# Solution key: band edges from three moments of a d-projected density of states

## Problem

A calculation for a model transition-metal contact gives the local density of states $n(E)$ of one d orbital, for one spin and normalised to 1. The readings below were made for this exercise and rounded as data are; energies are counted from a fixed reference.

| Quantity | Value | Standard error |
|---|---|---|
| mean $\mu_1$ | −1.90 eV | 0.02 eV |
| second central moment $\mu_2$ | 2.20 eV$^2$ | 0.05 eV$^2$ |
| third central moment $\mu_3$ | −0.90 eV$^3$ | 0.10 eV$^3$ |

The three errors are independent. The model is a recursion chain with site energies $a_0, a_1$, a coupling $b_1>0$ between them, and a constant tail: $a_n=a$ and $b_n=b>0$ for $n\ge 2$, where $b_n$ couples sites $n-1$ and $n$. The Beer–Pettifor choice fixes the tail: $4b$ is the smallest bandwidth for which no pole lies outside the band.

Find $a$, $b$, the band edges $E_b$, $E_t$ and their errors, and give $n(E)$.

## Solution

**1. Chain coefficients.** The moments are diagonal elements of powers of the tridiagonal $H$ on site 0:
$$\mu_1=a_0,\qquad \mu_2=b_1^2,\qquad \mu_3=b_1^2(a_1-a_0).$$
With $\delta=\mu_3/(3\mu_2)$, this gives $a_1=a_0+3\delta$. Numerically $b_1=$ 1.48 eV, $\delta=$ −0.136 eV and $a_1=$ −2.31 eV.

**2. Terminator.** Removing one site from a constant tail leaves the same tail, so $t=1/(E-a-b^2t)$. The root that decays as $1/E$ is
$$t(E)=\frac{E-a-\sqrt{(E-a)^2-4b^2}}{2b^2},$$
with the square root behaving as $E-a$ at large $|E|$. It is complex between $E_b=a-2b$ and $E_t=a+2b$, hence
$$a=\frac{E_t+E_b}{2},\qquad b=\frac{E_t-E_b}{4}.$$

**3. Condition for no outside poles.** The Green function on site 0 is
$$G=\frac{1}{E-a_0-\dfrac{b_1^2}{E-a_1-b^2t}}.$$
Its poles outside the band are the zeros of $\det M$, where
$$M(E)=\begin{pmatrix}E-a_0&-b_1\\-b_1&E-a_1-b^2t\end{pmatrix}.$$
Outside the band $b^2t$ decreases with $E$, so the eigenvalues of $M$ increase. They are positive for $E\to+\infty$ and negative for $E\to-\infty$. Poles are therefore absent if and only if $M(E_t)$ and $-M(E_b)$ have no negative eigenvalue.

At the edges $b^2t=\pm b$. With $x=a-a_0$ and $y=a-a_1$, the conditions are $|x|\le 2b$, $|y|\le b$ and
$$2b^2\ \ge\ b_1^2-xy+b\,|x+2y| .$$

**4. Smallest band.** Write $a=a_0+2\delta+\eta$. Then $x=2\delta+\eta$, $y=\eta-\delta$, and the last condition becomes
$$2b^2\ge b_1^2+2\delta^2-\eta(\delta+\eta)+3b|\eta| .$$
Since $\delta+\eta=(2x+y)/3$, we have $|\delta+\eta|\le 5b/3$. The right side is then at least $b_1^2+2\delta^2+\tfrac43 b|\eta|$, so the minimum lies at $\eta=0$:
$$\boxed{a=\mu_1+2\delta,\qquad b^2=\frac{\mu_2}{2}+\delta^2}$$
Here $b>|\delta|$, so the conditions on $|x|$ and $|y|$ hold too.

**5. Errors.** Differentiation gives
$$d\delta=\frac{d\mu_3}{3\mu_2}-\frac{\delta}{\mu_2}\,d\mu_2,\qquad da=d\mu_1+2\,d\delta,\qquad db=\frac{1}{b}\left(\frac{d\mu_2}{4}+\delta\,d\delta\right).$$
For the edges (upper sign $E_t$, lower sign $E_b$),
$$dE_\pm=d\mu_1+\left[\pm\frac{1}{2b}-\frac{2\delta}{\mu_2}\left(1\pm\frac{\delta}{b}\right)\right]d\mu_2+\frac{2}{3\mu_2}\left(1\pm\frac{\delta}{b}\right)d\mu_3 .$$
To first order, the squares of the three terms add, with each differential replaced by its standard error.

| Parameter | Value (eV) | Standard error (eV) |
|---|---|---|
| $a$ | -2.173 | 0.037 |
| $b$ | 1.058 | 0.012 |
| $E_b$ | -4.288 | 0.043 |
| $E_t$ | -0.057 | 0.044 |

The largest contribution comes from $\mu_3$ at the lower edge and from $\mu_2$ at the upper edge. The bandwidth is $4b=$ 4.231 eV with error 0.046 eV. Treating the edge errors as independent would give the larger value 0.062 eV; the edges share the data errors, and that of $\mu_1$ cancels in their difference.

**6. Density of states.** Let $u=E-a$. Inside the band, $n=-\operatorname{Im}G(E+i0)/\pi$ is a semi-ellipse divided by a polynomial:
$$n(E)=\frac{b_1^2\sqrt{4b^2-u^2}}{2\pi P(u)},$$
$$P=\left[(u+2\delta)\left(\tfrac{u}{2}-\delta\right)-b_1^2\right]^2+\tfrac14(u+2\delta)^2(4b^2-u^2).$$
Inserting $b_1^2=2(b^2-\delta^2)$ factorises it: $P=(4b^2-u^2)(b^2+\delta^2+\delta u)$. Hence
$$\boxed{n(E)=\frac{b^2-\delta^2}{\pi\sqrt{4b^2-u^2}\,\left(b^2+\delta^2+\delta u\right)}},\qquad |u|<2b .$$
The linear factor is at least $(b-|\delta|)^2>0$. The edges carry integrable inverse-square-root singularities, and the band integral of $n$ is 1, so no weight is left for poles. Because $\delta<0$ here, $n$ is larger at $a+|u|$ than at $a-|u|$ for $0<|u|<2b$.

The density of states is low in the middle of the band and rises steeply towards both edges, more strongly towards the upper one. The curve is the boxed $n(E)$ for $\mu_1=$ −1.90 eV, $\mu_2=$ 2.20 eV$^2$ and $\mu_3=$ −0.90 eV$^3$, drawn to just inside the singular edges, and the vertical line marks the band centre $a$.

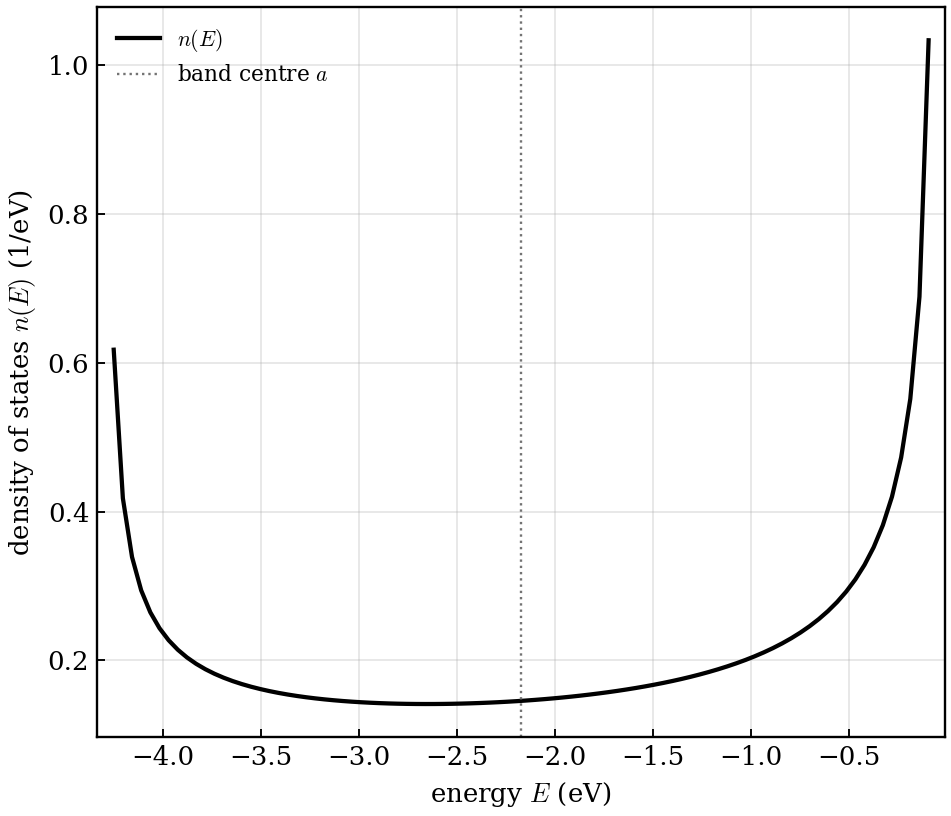

